\section*{Sampling error of area-scaled percolation simulations}

\subsection*{Statement}

A percolation simulation of oxide breakdown places defects at random in a film of area $A_s$ as the stress time advances, and returns the time at which connected defects first bridge the two electrodes. From $M$ independent runs the characteristic breakdown time $\eta$ of a larger area $A$ is sought, defined as the time by which a fraction $1-1/e$ (about 63 percent) of films of area $A$ have failed. Write
\begin{equation}
r=\frac{A_s}{A},\qquad p=1-e^{-r},\qquad k=Mr=\frac{M A_s}{A}.
\label{eq:defs}
\end{equation}
The estimate $\hat\eta$ is the $m$-th smallest of the $M$ simulated times, where $m$ is an integer nearest to $Mp$. Its relative standard error is
\begin{equation}
\varepsilon=\frac{1}{\beta r}\sqrt{\frac{e^{r}-1}{M}}
\qquad (k\gg 1),
\label{eq:general}
\end{equation}
where $\beta$ is the Weibull slope. For $A_s\ll A$ this becomes
\begin{equation}
\varepsilon\simeq\frac{1}{\beta}\sqrt{\frac{A}{M A_s}}=\frac{1}{\beta\sqrt{k}} .
\label{eq:main}
\end{equation}
The number of breakdown events that fix the estimate is then $m\simeq k=MA_s/A$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \textbf{Weakest link.} The area $A$ consists of $n=A/A_s$ blocks, with $n$ a positive integer. The blocks fail independently, each with the same law as a simulated film, and the whole film fails when its first block fails.
\item \textbf{Weibull law.} A simulated film survives beyond time $t$ with probability $S_s(t)=\exp[-(t/\eta_s)^\beta]$, with $\beta>0$ and $\eta_s>0$.
\item \textbf{Independent runs.} The simulated times $T_1,\dots,T_M$ are independent and follow this law.
\item \textbf{Many events.} The limit taken is $k=Mr\to\infty$ at fixed $\beta$. Since $r=1/n\le 1$, it implies $M\to\infty$.
\end{enumerate}
The relative standard error $\varepsilon$ is defined by the requirement that $(\hat\eta-\eta)/(\eta\,\varepsilon)$ tends in distribution to a normal variable of mean zero and variance one. Ordered times are written $T_{(1)}\le T_{(2)}\le\dots\le T_{(M)}$, so that $\hat\eta=T_{(m)}$.

\subsection*{Proof}

\paragraph{Step 1: area scaling.} By the first premise, the film of area $A$ survives when all $n$ independent blocks survive. Its survival probability is therefore
\begin{equation}
S_A(t)=[S_s(t)]^{n}=\exp\!\left[-n\left(\frac{t}{\eta_s}\right)^{\beta}\right]
=\exp\!\left[-\left(\frac{t}{\eta}\right)^{\beta}\right],
\qquad \eta=\eta_s\,n^{-1/\beta}.
\label{eq:scaling}
\end{equation}
At $t=\eta$ the survival probability is $1/e$, as the definition of $\eta$ requires. Because $r=1/n$, the law of one simulated film can be written in terms of $\eta$ as
\begin{equation}
S_s(t)=\exp\!\left[-r\left(\frac{t}{\eta}\right)^{\beta}\right].
\label{eq:small}
\end{equation}
A simulated film has thus failed by time $\eta$ with probability $1-e^{-r}=p$. Finding $\eta$ means finding the $p$-quantile of the simulated times, which is why $m$ is taken nearest to $Mp$.

\paragraph{Step 2: the number of events.} The number $K$ of runs that have failed by time $\eta$ is binomial, with mean $Mp$ and variance $Mp(1-p)$. The inequalities $r-r^2/2\le 1-e^{-r}\le r$ for $r\ge0$ give
\begin{equation}
k\left(1-\frac r2\right)\le Mp\le k .
\label{eq:count}
\end{equation}
For $r\to0$ and $k\to\infty$ it follows that $m/k\to1$: the estimate rests on the first $MA_s/A$ failures, to leading order.

\paragraph{Step 3: transformation to exponential variables.} Define
\begin{equation}
X_i=r\left(\frac{T_i}{\eta}\right)^{\beta}.
\label{eq:X}
\end{equation}
Equation \eqref{eq:small} gives $P(X_i>x)=e^{-x}$, so the $X_i$ are independent exponential variables of mean one. The map from $T_i$ to $X_i$ is increasing and preserves order, hence
\begin{equation}
\frac{\hat\eta}{\eta}=\left(\frac{X_{(m)}}{r}\right)^{1/\beta}.
\label{eq:map}
\end{equation}

\paragraph{Step 4: the ordered variable as a sum.} The smallest of $M$ independent exponential variables of mean one is exponential with mean $1/M$. By the memoryless property, the excesses of the other $M-1$ variables over this minimum are again independent exponential variables of mean one, independent of the minimum. Repeating the argument $m$ times gives
\begin{equation}
X_{(m)}=\sum_{j=1}^{m}\frac{E_j}{M-j+1},
\label{eq:renyi}
\end{equation}
with independent exponential variables $E_j$ of mean one and variance one. With $i=M-j+1$, the mean $\mu$ and variance $v$ of $X_{(m)}$ are
\begin{equation}
\mu=\sum_{i=M-m+1}^{M}\frac1i,\qquad
v=\sum_{i=M-m+1}^{M}\frac1{i^2}.
\label{eq:moments}
\end{equation}

\paragraph{Step 5: the variance.} Since $1/[i(i+1)]<1/i^2<1/[i(i-1)]$ for $i\ge2$, and both outer sums telescope,
\begin{equation}
\frac{m}{(M+1)(M-m+1)}< v<\frac{m}{M(M-m)} .
\label{eq:vbounds}
\end{equation}
The choice of $m$ gives $|m-Mp|\le 1/2$. Together with $r\le1$ this yields $M-m\ge M/e-1/2$, which tends to infinity. Also $Mp\ge k/2$ tends to infinity by \eqref{eq:count}. The ratios $m/(Mp)$ and $(M-m)/[M(1-p)]$ therefore tend to one, and both bounds in \eqref{eq:vbounds} share the leading form
\begin{equation}
v\simeq\frac{p}{M(1-p)}=\frac{e^{r}-1}{M}.
\label{eq:v}
\end{equation}

\paragraph{Step 6: the centre.} From $\ln[(i+1)/i]<1/i<\ln[i/(i-1)]$ the mean satisfies
\begin{equation}
\ln\frac{M+1}{M-m+1}<\mu<\ln\frac{M}{M-m}.
\label{eq:mubounds}
\end{equation}
The two bounds differ by less than $1/(M-m)$. The upper bound differs from $r=\ln[M/(Me^{-r})]$ by at most $1/(2q)$, where $q$ is the smaller of $M-m$ and $Me^{-r}$, because these two numbers differ by at most $1/2$. Both are at least $M/e-1/2$, so
\begin{equation}
|\mu-r|\le\frac{3/2}{M/e-1/2}.
\label{eq:bias}
\end{equation}
The lower bound in \eqref{eq:vbounds} implies $\sqrt v>\sqrt m/(M+1)$. Hence $|\mu-r|/\sqrt v$ is bounded by a constant times $1/\sqrt m$ for large $M$, and it tends to zero. The offset between $\mu$ and $r$ does not contribute to the limiting law.

\paragraph{Step 7: normal limit.} Let $C$ be the third absolute central moment of an exponential variable of mean one, which is finite. The third absolute central moments of the terms in \eqref{eq:renyi} add up to at most $Cm/(M-m+1)^3$. Divided by $v^{3/2}$, this sum is at most
\begin{equation}
\frac{C}{\sqrt m}\left(\frac{M+1}{M-m+1}\right)^{3},
\label{eq:lyapunov}
\end{equation}
which tends to zero because the bracket stays bounded. Lyapunov's central limit theorem therefore applies to \eqref{eq:renyi}. With Step 6, $(X_{(m)}-r)/\sqrt v$ tends in distribution to a normal variable of mean zero and variance one. By \eqref{eq:v}, the relative standard error of $X_{(m)}$ about $r$ is
\begin{equation}
\sigma_X=\frac1r\sqrt{\frac{e^r-1}{M}} .
\label{eq:sigmaX}
\end{equation}
Convexity of the exponential gives $e^r-1\le(e-1)r$ for $0\le r\le1$, so $\sigma_X^2\le(e-1)/k$, which tends to zero.

\paragraph{Step 8: from hazard to time.} Equation \eqref{eq:map} expresses $\hat\eta/\eta$ as the function $y^{1/\beta}$ of $y=X_{(m)}/r$. Its derivative at $y=1$ is $1/\beta$. Since $\sigma_X\to0$, the delta method applies and gives
\begin{equation}
\varepsilon=\frac{\sigma_X}{\beta}=\frac{1}{\beta r}\sqrt{\frac{e^r-1}{M}},
\label{eq:proved}
\end{equation}
which is \eqref{eq:general}.

\paragraph{Step 9: small simulated area.} Factoring out the leading dependence on $r$,
\begin{equation}
\varepsilon=\frac{1}{\beta\sqrt{Mr}}\sqrt{\frac{e^r-1}{r}}
=\frac1\beta\sqrt{\frac{A}{MA_s}}\left[1+\frac r4+O(r^2)\right].
\label{eq:expansion}
\end{equation}
The bracket tends to one as $r\to0$, which proves \eqref{eq:main}. $\square$

\subsection*{Consequences}

\paragraph{Number of runs.} Solving \eqref{eq:main} for $M$ gives the number of runs that reaches a prescribed relative error:
\begin{equation}
M=\frac{A}{A_s}\,\frac{1}{\beta^2\varepsilon^2}.
\label{eq:runs}
\end{equation}
The corresponding number of events, $k=1/(\beta^2\varepsilon^2)$, does not depend on either area. Halving the error takes four times as many runs, and at fixed error a film with twice the slope takes a quarter as many.

\paragraph{Total simulated area.} In \eqref{eq:main} the run number and the simulated area enter through the product $MA_s$. At fixed $MA_s$, the remaining dependence on block size in \eqref{eq:general} is the factor
\begin{equation}
\sqrt{\frac{e^r-1}{r}}=\left[\sum_{l=0}^{\infty}\frac{r^{l}}{(l+1)!}\right]^{1/2},
\label{eq:factor}
\end{equation}
which increases with $r$. It runs from one at $r\to0$ to $\sqrt{e-1}$, or 1.31, at $r=1$, where the full area is simulated directly. Under the weakest-link premise, dividing a given total simulated area into smaller independent films therefore lowers the error by at most this factor.

\paragraph{Role of the slope.} The estimate $T_{(m)}$ requires $M$ and $r$, but no value of $\beta$. The slope enters its error through Step 8: a relative deviation $\delta$ of the cumulative hazard shifts the time by the relative amount $\delta/\beta$, to first order.

\subsection*{Numerical illustration: HfO$_2$ film model}

Consider a model HfO$_2$ gate film in a transistor of area $A=$ 0.1 $\mu$m$^2$. Each simulated film is a square of side 20 nm, and $M=$ 10000 runs are made. The Weibull slope is assumed to be $\beta=$ 1.5, so the errors below belong to this model.

The simulated area is $A_s=$ 400 nm$^2$, and the transistor contains $A/A_s=$ 250 blocks. The area ratio is $r=$ 0.00400, and the expected number of events is
\begin{equation}
k=\frac{MA_s}{A}=\text{40} .
\end{equation}
The integer nearest to $Mp$ is $m=$ 40, so the characteristic time of the transistor is read from the simulated failure of that rank. Equation \eqref{eq:main} gives its relative standard error:
\begin{equation}
\varepsilon\simeq\frac1\beta\sqrt{\frac{A}{MA_s}}=\text{10.5 percent}.
\end{equation}

The finite-$M$ law provides a check. With $z=(\hat\eta/\eta)^\beta=X_{(m)}/r$, the probability density of $z$ is
\begin{equation}
g(z)=\frac{M!\,r}{(m-1)!\,(M-m)!}\,(1-e^{-rz})^{m-1}e^{-(M-m+1)rz},
\end{equation}
because $m-1$ runs fail before the run of rank $m$ and $M-m$ runs fail after it. Numerical integration of the first two moments of $z^{1/\beta}$ with this density gives a standard deviation of $\hat\eta/\eta$ equal to 10.5 percent. It agrees with the value from \eqref{eq:main} to within one percent of that value.

For a target error of 5 percent, \eqref{eq:runs} requires 44445 runs of the same size, rounded up to an integer.

The plot below shows the relative standard error from \eqref{eq:main} against the number of runs, for the assumed slope $\beta=$ 1.5 and for half and twice that value, with the transistor area fixed at 0.1 $\mu$m$^2$ and the side of the simulated films at 20 nm. All three lines fall as $1/\sqrt M$, and each doubling of the slope moves the crossing with the target error of 5 percent to a quarter as many runs.

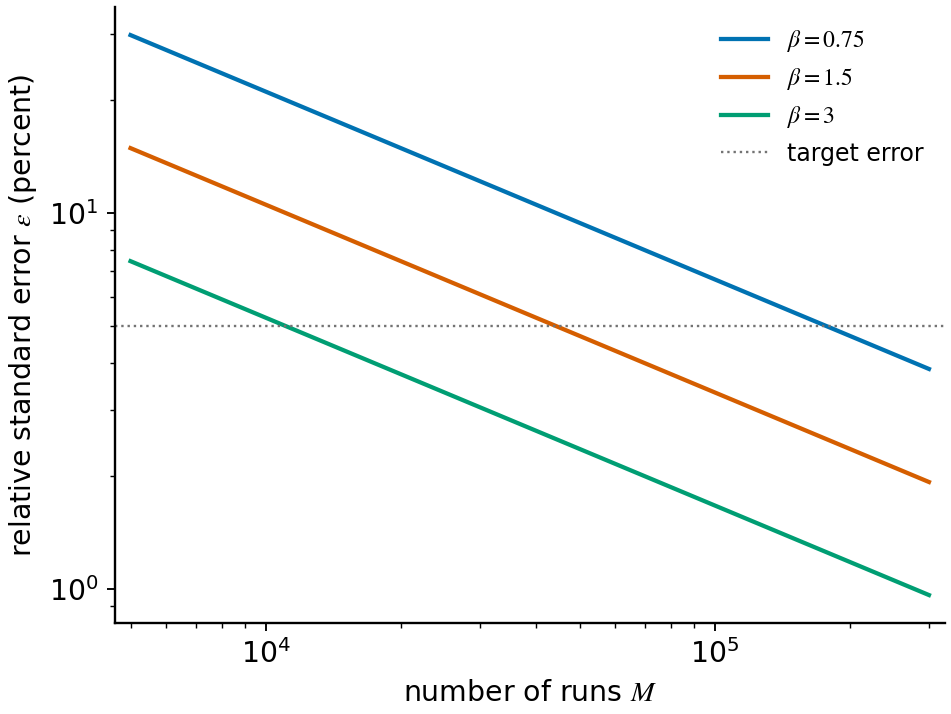

